**Does a q-independent Drude loss function spoil thermal expansion read from the plasmon shift?**

**Question**

I heat a metal line in a transmission electron microscope and want its volume expansion. At each temperature I take the mean energy of the single-plasmon loss line, call it Ep, and use Ep ∝ √n, with n the density of free electrons. Their number is fixed, so the volume goes as 1/n.

My loss function comes from ε(E) = 1 − Ep²/(E² + iEΓ):

Im[−1/ε] = Ep²EΓ / [(E² − Ep²)² + E²Γ²]

Its area tends to πEp/2 for Γ ≪ Ep, and I get the mean free path from

λ = 2a₀mv² / (Ep L), L = ln(1 + β²/θE²)

Here β is the collection half-angle. Nothing in ε depends on the momentum transfer ħq. Where did I assume that, and does it bias the expansion?

**Answer**

You assumed it when you took the loss function outside the angular integral. Putting q back raises the mean loss energy. With β fixed, most of that offset drops out of the expansion.

**Where it enters**

For bulk losses without retardation, at small angles,

1/λ = [2/(πa₀mv²)] ∫∫ (dq/q) Im[−1/ε(q,E)] dE

m is the electron rest mass, v the beam speed and ħk = γmv its momentum, with γ the Lorentz factor. The kinematics are q² = k²θ² + (E/ħv)². If ε has no q in it, the energy integral gives πEp/2 in the narrow limit. With θE = Ep/(ħkv), the integral of dq/q gives L/2, and your λ follows.

**Putting q back**

Take a degenerate free-electron gas in the random phase approximation. To order q², its plasmon energy obeys

E_q² = Ep² + (3/5)(ħv_F q)² = Ep²(1 + 2aq²), a = 3ħ²v_F²/(10Ep²)

where v_F is the Fermi velocity. Keep Γ → 0 and let the plasmon carry the whole loss at each q. The f-sum rule, ∫E Im[−1/ε] dE = πEp²/2, then fixes the area of the line at πEp²/(2E_q).

The limits of q need a check, because E_q enters them. Inserting E = E_q into the kinematics gives

q² [1 − 3v_F²/(5v²)] = k²(θ² + θE²)

The bracket is the same at θ = 0 and θ = β, so the ratio of the limits is unchanged and ∫dq²/q² is still L.

The energy-weighted integral contains E_q · Ep²/E_q = Ep², so it doesn't change either. The count of losses does:

∫ (dq²/q²)(Ep/E_q) ≈ ∫ (dq²/q²)(1 − aq²) ≈ L − ak²β²

In the last step the bracket above is set to 1, since v_F²/v² would multiply a term that is already small. Dividing the energy-weighted integral by the count gives, to first order in a,

mean energy ≈ Ep(1 + r), λ ≈ λ₀(1 + r), r = ak²β²/L

where λ₀ is your formula. Fewer losses, each larger on average, give the same energy loss per length.

**What survives in the expansion**

Since v_F² ∝ n^(2/3) and Ep² ∝ n, a ∝ n^(−1/3). L also depends on n, through θE² ∝ n. Therefore

d ln r / d ln n = −1/3 + g/L, g = β²/(β² + θE²)

You infer the volume from (mean energy)⁻², so for a small expansion at fixed β and beam energy

apparent expansion ≈ true expansion × [1 − 2r(1/3 − g/L)]

**How large is it?**

Consider a model metal line with an assumed n = 7 × 10²⁸ m⁻³ and an assumed fractional volume expansion of 0.024. The beam energy is 200 keV and β = 0.002 rad. This cone stays below the cut-off if that is estimated as q = Ep/(ħv_F).

- Ep before heating: 9.82 eV
- λ₀ before heating: 313 nm
- true thermal drop in Ep: 0.116 eV
- offset rEp of the mean energy: 0.0852 eV
- fractional increase r of λ: 0.87 %
- first-order underestimate of the expansion: 0.37 % of its value
- the same without expanding in a: 0.34 % of its value

The offset is more than half the thermal shift, yet it takes less than one percent off the inferred expansion, because it is present in both readings.

That cancellation needs the same β in both. If you halve β between them, the mean energy falls by 0.0597 eV at fixed density, to first order. You would read this as a volume expansion of 1.2 %, with no heating at all.

The collection half-angle β runs along the horizontal axis of the plot, which shows the first-order mean energy before and after heating, for a beam energy of 200 keV, an initial density of 7 × 10²⁸ m⁻³ and a true expansion of 0.024. Both curves rise with β, but the gap between them hardly changes, so readings at the same β keep the thermal shift. Moving from one marked angle to the other along a single curve changes the energy by about half that gap.

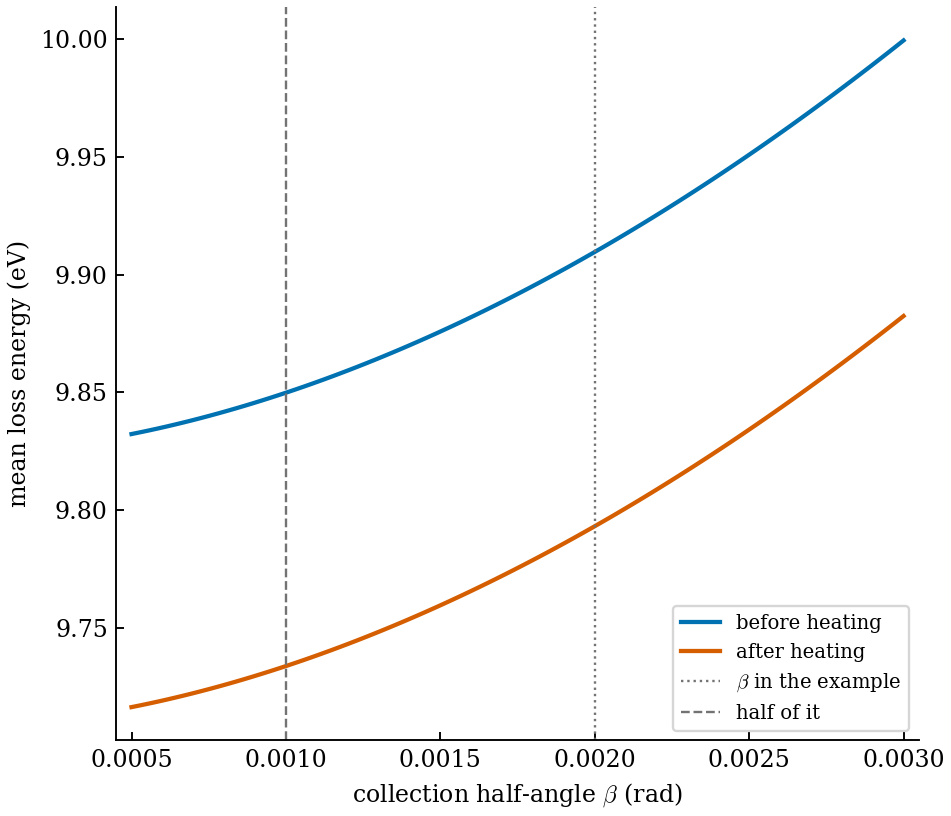

So for this model your q-independent formula will do for the expansion, provided you leave the aperture and beam energy alone. For an absolute density from a single spectrum, divide the mean energy by 1 + r first.